# Self-energy of hydrogen-like S states at order $\alpha(Z\alpha)^4$: matching the low- and high-energy parts

## 1. Conventions and premises

I want the coefficients $A_{41}$ and $A_{40}$ in the one-loop self-energy shift of an $nS$ level,

$$\Delta E_{\rm SE}=\mathcal E_n\left[A_{41}\ln\frac{m}{m_r(Z\alpha)^2}+A_{40}\right],\qquad \mathcal E_n=\frac{\alpha}{\pi}\,\frac{(Z\alpha)^4m}{n^3}\left(\frac{m_r}{m}\right)^3. \tag{1}$$

The first index counts powers of $Z\alpha$ and the second counts powers of the logarithm. Here $m$ is the physical electron mass, $M$ the nuclear mass and $m_r=mM/(m+M)$. A shift means the real part of the energy correction, and a positive shift raises the level.

I set $\hbar=c=1$ and use Heaviside–Lorentz units, so that $e^2=4\pi\alpha$ and the electron has charge $-e$. The metric is $(+,-,-,-)$. The $\gamma$ matrices are in the Dirac representation, with $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$ and $\hat a=\gamma^\mu a_\mu$. Bold letters are three-vectors, and $k=|\mathbf k|$ is the photon momentum.

My premises are the following.

**P1. The atom.** The nucleus is a point charge $Ze$ that moves nonrelativistically and acts on the electron through the Coulomb potential. In the centre-of-mass frame the electron momentum $\mathbf p$ equals the relative momentum, and the unperturbed states are those of

$$H=\frac{\mathbf p^2}{2m_r}+V,\qquad V=-\frac{Z\alpha}{r}.$$

**P2. The loop.** One photon is emitted and reabsorbed by the electron. Vacuum polarisation, nuclear spin and the coupling of the nucleus to the radiation field are outside the quantity I calculate.

**P3. The scales.** I introduce a dividing photon momentum $\epsilon$ and an auxiliary photon mass $\lambda$, ordered as

$$(Z\alpha)^2m_r\ll\lambda\ll\epsilon\ll Z\alpha\,m_r .$$

I keep the terms of $\Delta E_{\rm SE}/\mathcal E_n$ that survive when $Z\alpha\to0$ at fixed $n$ and $m/M$, with the ratio of each scale to the next tending to zero. The choice $\lambda=m(Z\alpha)^{5/3}$, $\epsilon=m(Z\alpha)^{4/3}$ shows that such a limit exists.

**P4. Soft photons.** For $k<\epsilon$ the wavelength is large compared with the atomic size $1/(Z\alpha m_r)$. I treat these photons with the nonrelativistic dipole coupling $(e/m)\,\mathbf p\cdot\mathbf A$, keeping $V$ to all orders in the intermediate states.

**P5. Massive photons.** For a photon whose mass $\lambda$ is large compared with the binding energy, I expand the electron propagator inside the loop in $V$ and keep the first order, with free on-shell electrons on both sides. The shift is then the expectation value of the potential that reproduces the one-loop correction to elastic scattering. I expand that potential to second order in momenta divided by $m$.

## 2. The matching condition

Let $\Delta E(\lambda)$ be the mass-renormalised shift for a photon of mass $\lambda$. I split its photon momentum integral at $\epsilon$:

$$\Delta E(\lambda)=\Delta E_<(\lambda)+\Delta E_>(\lambda).$$

The physical shift is the value at $\lambda=0$. Its two pieces are the low-energy part $\Delta E_{\rm L}=\Delta E_<(0)$ and the high-energy part $\Delta E_{\rm H}=\Delta E_>(0)$.

The photon mass enters through the frequency $\omega=\sqrt{k^2+\lambda^2}$. For $k>\epsilon$ this differs from $k$ by a relative amount below $\lambda^2/2\epsilon^2$, so in the limit P3 I can replace $\Delta E_>(0)$ by $\Delta E_>(\lambda)$. Therefore

$$\Delta E_{\rm SE}=\Delta E_{\rm L}+\Delta E_{\rm H},\qquad \Delta E_{\rm H}=\Delta E(\lambda)-\Delta E_<(\lambda). \tag{2}$$

This leaves three things to compute. The quantity $\Delta E(\lambda)$ contains no cut in three-momentum and follows from the covariant Feynman rules by P5. The quantities $\Delta E_<(\lambda)$ and $\Delta E_<(0)$ both follow from the dipole coupling by P4.

## 3. A sum rule that fixes the common prefactor

Let $|b\rangle$ run over the bound and continuum eigenstates of $H$. I write $\Delta_b=E_b-E_n$ and $\mathbf p_b=\langle b|\mathbf p|nS\rangle$, and angular brackets denote the $nS$ expectation value. Completeness gives

$$S\equiv\sum_b|\mathbf p_b|^2\Delta_b=\langle p_i(H-E_n)p_i\rangle=\tfrac12\langle[p_i,[H,p_i]]\rangle=\tfrac12\langle\nabla^2V\rangle ,$$

where the last step uses $[H,p_i]=i\,\partial_iV$. The Coulomb potential obeys $\nabla^2V=4\pi Z\alpha\,\delta^3(\mathbf r)$, and an $nS$ state has $|\psi(0)|^2=(Z\alpha m_r)^3/\pi n^3$. Hence

$$S=\frac{2(Z\alpha)^4m_r^3}{n^3},\qquad \frac{\alpha S}{\pi m^2}=2\mathcal E_n,\qquad \frac{\alpha}{3\pi m^2}\langle\nabla^2V\rangle=\frac43\,\mathcal E_n . \tag{3}$$

The factor $(m_r/m)^3$ in $\mathcal E_n$ arises here: the wave function supplies $m_r^3$, while the coupling to the photon supplies $1/m^2$. I define the weights

$$w_b=\frac{|\mathbf p_b|^2\Delta_b}{S},\qquad \sum_bw_b=1 . \tag{4}$$

States degenerate with $nS$ have zero weight and drop out of all sums. The states below $nS$, finite in number, have negative weight or zero weight.

## 4. Soft photons of arbitrary mass

I first need the polarisation sum for a massive photon. The propagator is contracted with the conserved electron current $(\rho,\mathbf j)$, which obeys $k_0\rho=\mathbf k\cdot\mathbf j$. With this relation,

$$\frac{|\mathbf j|^2-|\rho|^2}{k_0^2-\omega^2}=\frac{|\rho|^2}{\omega^2}+\left(\delta_{il}-\frac{k_ik_l}{\omega^2}\right)\frac{j_i\,j_l^*}{k_0^2-\omega^2}.$$

To verify it, I move the last term to the left. The numerator there becomes $|\rho|^2(k_0^2/\omega^2-1)$, which cancels the pole and leaves $|\rho|^2/\omega^2$.

The first term on the right does not depend on $k_0$ and is therefore instantaneous. For a single electron it gives a constant independent of the state, which belongs to the rest mass. The second term describes propagating quanta with polarisation sum $\delta_{il}-k_ik_l/\omega^2$. Its average over directions is

$$\delta_{il}\left(1-\frac{k^2}{3\omega^2}\right).$$

For $\lambda=0$ this is the transverse value $\tfrac23\delta_{il}$. For $\lambda\neq0$ it contains in addition a longitudinal piece $\lambda^2\delta_{il}/3\omega^2$.

Each mode of $\mathbf A$ carries the normalisation $1/\sqrt{2\omega}$. In the dipole approximation the $\mathbf A^2$ term is another state-independent constant. Second-order perturbation theory in $(e/m)\,\mathbf p\cdot\mathbf A$ then gives the unrenormalised shift

$$-\frac{e^2}{m^2}\int_{k<\epsilon}\frac{d^3k}{(2\pi)^3\,2\omega}\left(1-\frac{k^2}{3\omega^2}\right)\sum_b\frac{|\mathbf p_b|^2}{\omega+\Delta_b}.$$

The angular integration turns $e^2d^3k/[(2\pi)^3\,2\omega]$ into $(\alpha/\pi)\,k^2dk/\omega$.

For a free electron the dipole coupling leaves the momentum unchanged, so the same expression holds with $\Delta_b=0$. It is then a constant times $\mathbf p^2$, which is a change of the mass in the kinetic energy. Since $m$ is already the physical mass, I subtract this term, using

$$-\frac1{\omega+\Delta_b}+\frac1\omega=\frac{\Delta_b}{\omega(\omega+\Delta_b)} .$$

The factor $\Delta_b$ produces the weights (4), and with (3) I obtain

$$\Delta E_<(\lambda)=2\mathcal E_n\sum_bw_b\int_0^\epsilon dk\,\frac{k^2}{\omega^2}\left(1-\frac{k^2}{3\omega^2}\right)\frac1{\omega+\Delta_b}. \tag{5}$$

Where the denominator vanishes, the real part is the principal value.

### The massless case: the low-energy part

At $\lambda=0$ the integral in (5) is elementary:

$$\Delta E_{\rm L}=\frac43\mathcal E_n\sum_bw_b\ln\left|\frac{\epsilon+\Delta_b}{\Delta_b}\right|=\frac43\mathcal E_n\sum_bw_b\left[\ln\frac{\epsilon}{|\Delta_b|}+\ln\left|1+\frac{\Delta_b}{\epsilon}\right|\right].$$

I define the Bethe logarithm by

$$\ln k_0(n,0)=\sum_bw_b\ln\frac{2|\Delta_b|}{(Z\alpha)^2m_r}, \tag{6}$$

where the second argument is the orbital angular momentum. In the units $1/(Z\alpha m_r)$ for length and $(Z\alpha)^2m_r$ for energy, $H$ has no parameter left. Thus $\ln k_0(n,0)$ is a pure number independent of $Z$, $m$ and $M$. I take the absolute convergence of (6) as a premise for general $n$ and show it for $1S$ in section 8.

For each $b$ the remainder $\ln|1+\Delta_b/\epsilon|$ tends to zero in the limit P3. For the high states it is bounded by a constant plus the logarithm in (6), so by dominated convergence its weighted sum tends to zero too. What is left is

$$\Delta E_{\rm L}=\frac43\mathcal E_n\left[\ln\frac{2\epsilon}{(Z\alpha)^2m_r}-\ln k_0(n,0)\right]. \tag{7}$$

### The massive case: the term to be subtracted

For $\lambda\gg(Z\alpha)^2m_r$ I replace $1/(\omega+\Delta_b)$ in (5) by $1/\omega$. Because $(k^2/\omega^2)\,dk\le d\omega$, the error in each integral is at most

$$\int_\lambda^\infty\frac{|\Delta_b|\,d\omega}{\omega(\omega+\Delta_b)}=\left|\ln\left(1+\frac{\Delta_b}{\lambda}\right)\right| ,$$

and its weighted sum vanishes by the argument just given. The weights now add to one.

I substitute $v=k/\omega$, for which $dk/\omega=dv/(1-v^2)$. The upper limit is $v_\epsilon=\epsilon/\sqrt{\epsilon^2+\lambda^2}$, and the integral is

$$\int_0^{v_\epsilon}\frac{v^2(1-v^2/3)}{1-v^2}\,dv=\int_0^{v_\epsilon}\left[\frac23\,\frac{v^2}{1-v^2}+\frac{v^2}{3}\right]dv=\frac23\left(\operatorname{artanh}v_\epsilon-v_\epsilon\right)+\frac{v_\epsilon^3}{9}.$$

As $\lambda/\epsilon\to0$, $v_\epsilon\to1$ and $\operatorname{artanh}v_\epsilon=\operatorname{arsinh}(\epsilon/\lambda)$ approaches $\ln(2\epsilon/\lambda)$. The constants combine to $-\tfrac23+\tfrac19=-\tfrac23\cdot\tfrac56$, so

$$\Delta E_<(\lambda)=\frac43\mathcal E_n\left[\ln\frac{2\epsilon}{\lambda}-\frac56\right]. \tag{8}$$

## 5. The form factors with a photon mass

For on-shell momenta $p$ and $p'=p+q$, I define the form factors by writing the vertex between spinors as

$$\Gamma^\mu=\gamma^\mu F_1(q^2)+\frac{i\sigma^{\mu\nu}q_\nu}{2m}F_2(q^2).$$

Let $P$ and $P'=P+q$ be the electron momenta inside the loop. I apply the Feynman rules in Feynman gauge and contract the two $\gamma$ matrices at the ends of the photon line. The one-loop correction is

$$\delta\Gamma^\mu=2ie^2\int\frac{d^4P}{(2\pi)^4}\,\frac{\hat P\gamma^\mu\hat P'+m^2\gamma^\mu-2m(P+P')^\mu}{(P^2-m^2)(P'^2-m^2)\left[(P-p)^2-\lambda^2\right]},$$

with $+i0$ understood in each factor of the denominator.

I combine the three factors with Feynman parameters $x,y,z$, in the order written, with $x+y+z=1$. The shift $\ell=P+yq-zp$ and the on-shell relation $2p\cdot q=-q^2$ turn the reciprocal of the denominator into the parameter integral of $2/(\ell^2-D)^3$, where

$$D=(1-z)^2m^2+z\lambda^2-xy\,q^2 .$$

In the numerator, terms odd in $\ell$ integrate to zero and $\ell^\mu\ell^\nu$ becomes $g^{\mu\nu}\ell^2/4$. The Dirac equation for the two spinors reduces the rest, and the numerator becomes

$$\gamma^\mu\left[-\tfrac12\ell^2+(1-x)(1-y)q^2+(1-2z-z^2)m^2\right]-mz(1-z)(p+p')^\mu+m(z-2)(x-y)q^\mu .$$

The last term is odd under $x\leftrightarrow y$ while $D$ is even, so it drops out. The Gordon identity replaces $(p+p')^\mu$ by $2m\gamma^\mu-i\sigma^{\mu\nu}q_\nu$. This changes $1-2z-z^2$ into $1-4z+z^2$ and produces the $F_2$ structure.

After Wick rotation the two momentum integrals are

$$\int\frac{d^4\ell}{(2\pi)^4}\frac1{(\ell^2-D)^3}=\frac{-i}{32\pi^2D},\qquad \int\frac{d^4\ell}{(2\pi)^4}\frac{\ell^2}{(\ell^2-D)^3}\to\frac{i}{16\pi^2}\ln\frac{z\Lambda^2}{D},$$

where the second is regulated by a Pauli–Villars photon of large mass $\Lambda$. By the Ward identity, the renormalisation of the external electron lines subtracts the correction to $F_1$ at $q=0$, which removes $\Lambda$ and sets $F_1(0)=1$. With $\int_F$ for $\int dx\,dy\,dz\,\delta(x+y+z-1)$,

$$F_1(q^2)=1+\frac{\alpha}{2\pi}\int_F\left[\ln\frac{z\Lambda^2}{D}+\frac{(1-x)(1-y)q^2+(1-4z+z^2)m^2}{D}-(q^2=0)\right],$$

$$F_2(q^2)=\frac{\alpha}{2\pi}\int_F\frac{2m^2z(1-z)}{D}.$$

### The slope of $F_1$

I put $u=1-z$, $\eta=\lambda/m$ and $d=u^2+(1-u)\eta^2$, so that $D=m^2d$ at $q^2=0$. Differentiation under the integral gives

$$F_1'(0)=\frac{\alpha}{2\pi m^2}\int_F\left[\frac{xy+(1-x)(1-y)}{d}+\frac{(u^2+2u-2)\,xy}{d^2}\right].$$

At fixed $u$, $x$ runs from $0$ to $u$ and $y=u-x$. The integral of $xy$ over $x$ is $u^3/6$, and that of $(1-x)(1-y)$ is $u-u^2+u^3/6$. Thus

$$F_1'(0)=\frac{\alpha}{2\pi m^2}\int_0^1du\left[\frac{u-u^2+u^3/3}{d}+\frac{(u^2+2u-2)u^3}{6d^2}\right].$$

Since $u\eta^2/(u^2+\eta^2)\le\eta/2$, I may replace $d$ by $u^2+\eta^2$ as $\eta\to0$. Two terms are singular in this limit:

$$\int_0^1\frac{u\,du}{u^2+\eta^2}\to\ln\frac1\eta,\qquad \int_0^1\frac{u^3\,du}{(u^2+\eta^2)^2}\to\ln\frac1\eta-\frac12 .$$

They enter with coefficients $1$ and $-\tfrac13$. In the other terms I set $\eta=0$, which leaves $\int_0^1(-\tfrac23+\tfrac u2)\,du=-\tfrac5{12}$. The total is $\tfrac23\ln(1/\eta)+\tfrac16-\tfrac5{12}=\tfrac23\ln(1/\eta)-\tfrac14$, and so

$$F_1'(0)=\frac{\alpha}{3\pi m^2}\left[\ln\frac m\lambda-\frac38\right]. \tag{9}$$

### The value of $F_2$

The integral for $F_2(0)$ is finite at $\lambda=0$. The integration over $x$ gives a factor $u$, and

$$F_2(0)=\frac{\alpha}{2\pi}\int_0^1 2(1-u)\,du=\frac{\alpha}{2\pi}. \tag{10}$$

## 6. From the form factors to the high-energy part

In elastic scattering in the centre-of-mass frame the electron keeps its energy $E$, so $q^2=-\mathbf q^2$. The amplitude is $V(\mathbf q)\,\bar U'\Gamma^0U$, where $V(\mathbf q)$ is the Fourier transform of the potential. I normalise the spinors to $U^\dagger U=1$:

$$U=\sqrt{\frac{E+m}{2E}}\begin{pmatrix}\chi\\[2pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi\end{pmatrix}.$$

Let $B=\tfrac12\mathbf q^2-i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)$, so that $(\boldsymbol\sigma\cdot\mathbf p')(\boldsymbol\sigma\cdot\mathbf p)=\mathbf p^2-B$. As matrices between the two-component spinors $\chi'$ and $\chi$,

$$\bar U'\gamma^0U=1-\frac{B}{2E(E+m)},\qquad \bar U'U=\frac mE+\frac{B}{2E(E+m)} .$$

The Gordon identity then gives the coefficient of $F_2$:

$$\bar U'\,\frac{i\sigma^{0\nu}q_\nu}{2m}\,U=\bar U'\gamma^0U-\frac Em\,\bar U'U=-\frac{B}{2Em}.$$

To second order in the momenta, the part of the amplitude proportional to $\alpha$ is therefore

$$V(\mathbf q)\left[-\mathbf q^2F_1'(0)+F_2(0)\left(-\frac{\mathbf q^2}{4m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf p'\times\mathbf p)}{2m^2}\right)\right].$$

In position space $-\mathbf q^2V(\mathbf q)$ becomes $\nabla^2V$, and $i\,(\mathbf p'\times\mathbf p)V(\mathbf q)=i\mathbf qV(\mathbf q)\times\mathbf p$ becomes $\nabla V\times\mathbf p$. With $\mathbf L=\mathbf r\times\mathbf p$, the potential required by P5 is

$$\delta V=\left[F_1'(0)+\frac{F_2(0)}{4m^2}\right]\nabla^2V+\frac{F_2(0)}{2m^2}\,\frac1r\frac{dV}{dr}\,\boldsymbol\sigma\cdot\mathbf L .$$

The operator $\mathbf L$ annihilates an S state, so the last term contributes nothing. By (10), $F_2(0)/4m^2=(\alpha/3\pi m^2)\cdot\tfrac38$. Inserting (9) and (3),

$$\Delta E(\lambda)=\frac43\mathcal E_n\left[\left(\ln\frac m\lambda-\frac38\right)+\frac38\right]. \tag{11}$$

Following (2), I subtract (8) from (11). The photon mass cancels between the two logarithms, and the constant that accompanies the slope becomes $\tfrac56-\tfrac38=\tfrac{11}{24}$:

$$\Delta E_{\rm H}=\frac43\mathcal E_n\left[\ln\frac{m}{2\epsilon}+\frac{11}{24}+\frac38\right]. \tag{12}$$

The first two terms in the bracket come from the slope of $F_1$ with its soft photons removed. The last comes from $F_2$.

## 7. The sum

Equations (7) and (12) carry the same prefactor, because the sum rule (3) equates the dipole sum $S$ to half the expectation value of $\nabla^2V$. Their logarithms combine as

$$\ln\frac{m}{2\epsilon}+\ln\frac{2\epsilon}{(Z\alpha)^2m_r}=\ln\frac{m}{m_r(Z\alpha)^2},$$

so both $\epsilon$ and the factor $2$ cancel. The mass $m$ in the numerator comes from the free-electron vertex, and $m_r$ in the denominator comes from the atomic excitation energies. The rational terms give $\tfrac43\left(\tfrac{11}{24}+\tfrac38\right)=\tfrac43\cdot\tfrac56=\tfrac{10}9$. Under P1–P5 the shift is

$$\boxed{\;\Delta E_{\rm SE}=\frac\alpha\pi\frac{(Z\alpha)^4m}{n^3}\left(\frac{m_r}{m}\right)^3\left[\frac43\ln\frac{m}{m_r(Z\alpha)^2}+\frac{10}9-\frac43\ln k_0(n,0)\right]\;} \tag{13}$$

and comparison with (1) gives

$$A_{41}=\frac43,\qquad A_{40}=\frac{10}9-\frac43\ln k_0(n,0).$$

For a fixed nucleus, $m_r=m$, the mass factor is one and the logarithm is $\ln(Z\alpha)^{-2}$. Neither coefficient depends on $Z$ or on the masses, and the dependence of the bracket on $n$ lies entirely in the Bethe logarithm.

## 8. The Bethe logarithm of the ground state

In this section lengths are in units of $1/(Z\alpha m_r)$ and energies in units of $(Z\alpha)^2m_r$. The $1S$ radial function is $2e^{-r}$, its energy is $-\tfrac12$, and $S=2$.

Acting on this state, $\mathbf p\psi=i(\mathbf r/r)\psi$, so the intermediate states are P states. Each Cartesian component has an angular overlap whose squared modulus, summed over magnetic quantum numbers, is $\tfrac13$. For a P level with radial function $R_b$, the three components together give

$$|\mathbf p_b|^2=\left|\int_0^\infty R_b(r)\,2e^{-r}\,r^2dr\right|^2 .$$

The normalised Coulomb P functions with energies $-1/2N^2$ ($N\ge2$) and $\kappa^2/2$ are

$$R_N=\frac23\sqrt{\frac{N^2-1}{N^5}}\;r\,e^{-r/N}\,{}_1F_1(2-N;4;2r/N),$$

$$R_\kappa=\frac23\sqrt{\frac{\kappa(1+\kappa^2)}{1-e^{-2\pi/\kappa}}}\;r\,e^{-i\kappa r}\,{}_1F_1(2+i/\kappa;4;2i\kappa r),$$

with the continuum normalised to $\delta(\kappa-\kappa')$. Both overlaps follow from

$$\int_0^\infty r^3e^{-sr}\,{}_1F_1(\nu;4;tr)\,dr=\frac{6}{s^4}\left(1-\frac ts\right)^{-\nu}.$$

Termwise integration gives this as a binomial series for $|t|<\operatorname{Re}s$, and analytic continuation extends it to the values I need. For the bound states $s=1+1/N$ and $t=2/N$, and the right side is $6N^4(N^2-1)^{-2}e^{-2N\operatorname{artanh}(1/N)}$. For the continuum $s=1+i\kappa$ and $t=2i\kappa$, and it is $6(1+\kappa^2)^{-2}e^{-2\arctan(\kappa)/\kappa}$.

The excitation energies are $\tfrac12(1-N^{-2})$ and $\tfrac12(1+\kappa^2)$. Squaring the overlaps and multiplying by $\Delta_b/S$, I find

$$w_N=\frac{16N\,e^{-4N\operatorname{artanh}(1/N)}}{(N^2-1)^2},\qquad w(\kappa)=\frac{16\kappa\,e^{-4\arctan(\kappa)/\kappa}}{(1+\kappa^2)^2\,(1-e^{-2\pi/\kappa})}.$$

The definition (6) becomes

$$\ln k_0(1,0)=\sum_{N=2}^\infty w_N\ln\left(1-\frac1{N^2}\right)+\int_0^\infty w(\kappa)\ln(1+\kappa^2)\,d\kappa . \tag{14}$$

At large $\kappa$, $w(\kappa)$ approaches $8/\pi\kappa^2$, so the integral converges. For the series I use $N\operatorname{artanh}(1/N)>1$ and $|\ln(1-N^{-2})|<1/(N^2-1)$. Comparison with an integral then bounds the terms beyond $N=N_0$ by $8e^{-4}/(N_0^2-1)$ in the sum of weights, and by $4e^{-4}/(N_0^2-1)^2$ in (14). This establishes the absolute convergence used in section 4.

I sum up to $N_0$ = 100. The bound states then carry a weight of 0.067643 and the continuum a weight of 0.932342. Their total falls short of one by 1.45 × 10⁻⁵, within the bound of 1.47 × 10⁻⁵ on the omitted terms, as the sum rule (4) requires.

In (14) the series contributes -0.014495, with a truncation error below 7.3 × 10⁻¹⁰, and the integral contributes 2.998623. Hence $\ln k_0(1,0)$ = 2.984129 and $A_{40}(1S)$ = -2.867727.

## 9. The 1S level of deuterium

I take $Z$ = 1, $n=1$ and a given atomic mass of 2.014102 amu. For $M$ I use this mass minus one electron mass, and I treat the deuteron as the point charge of P1. Then $m_r/m$ = 0.99972763 and $(m_r/m)^3$ = 0.99918311.

Restoring $c$ and quoting energies as frequencies, the prefactor is $\mathcal E_1/h$ = 813.198 MHz. The logarithm in (13) is 9.84076, and the whole bracket is 10.25329.

The outer scales of P3 are $(Z\alpha)^2m_rc^2$ = 27.2 eV and $Z\alpha\,m_rc^2$ = 3.73 keV. I evaluate the limiting forms (7) and (12) at two dividing energies between them:

| Contribution divided by $h$ (MHz) | $\epsilon$ = 500 eV | $\epsilon$ = 1000 eV |
|---|---|---|
| Slope of $F_1$, soft photons removed | 7258.8 | 6507.3 |
| $F_2$ term | 406.6 | 406.6 |
| Low-energy part | 672.5 | 1424.1 |
| Sum | 8338.0 | 8338.0 |

Doubling $\epsilon$ moves $\tfrac43\mathcal E_1\ln2$, or 751.6 MHz, from the high-energy part to the low-energy part and leaves the sum unchanged.

The sum stays level at 8338.0 MHz while its two parts run along straight lines of opposite slope in $\ln\epsilon$. The curves are the limiting forms (7) and (12) for the $1S$ level of deuterium, plotted with $\epsilon$ between the outer scales of P3. The form (7) passes through zero at $\epsilon$ = 269 eV, so even its sign depends on where I divide the photon momenta.

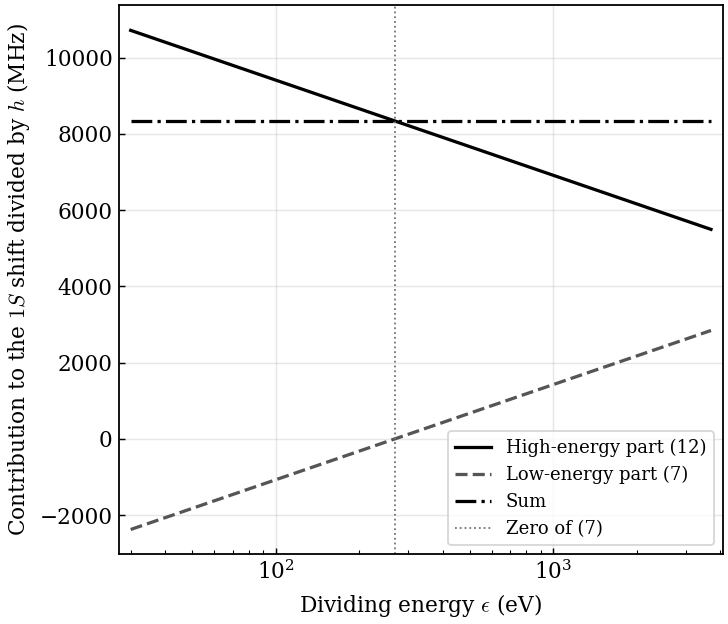

With a fixed nucleus, (13) would give 8344.5 MHz. The factor $(m_r/m)^3$ changes this by -6.82 MHz, and the mass ratio inside the logarithm adds 0.30 MHz. The motion of the deuteron thus lowers the shift by 6.52 MHz.

At order $\alpha(Z\alpha)^4$ and under P1–P5, the electron self-energy raises the $1S$ level of deuterium by 3.4483 × 10⁻⁵ eV, that is,

$\Delta E_{\rm SE}(1S)/h$ = **8338.0 MHz**.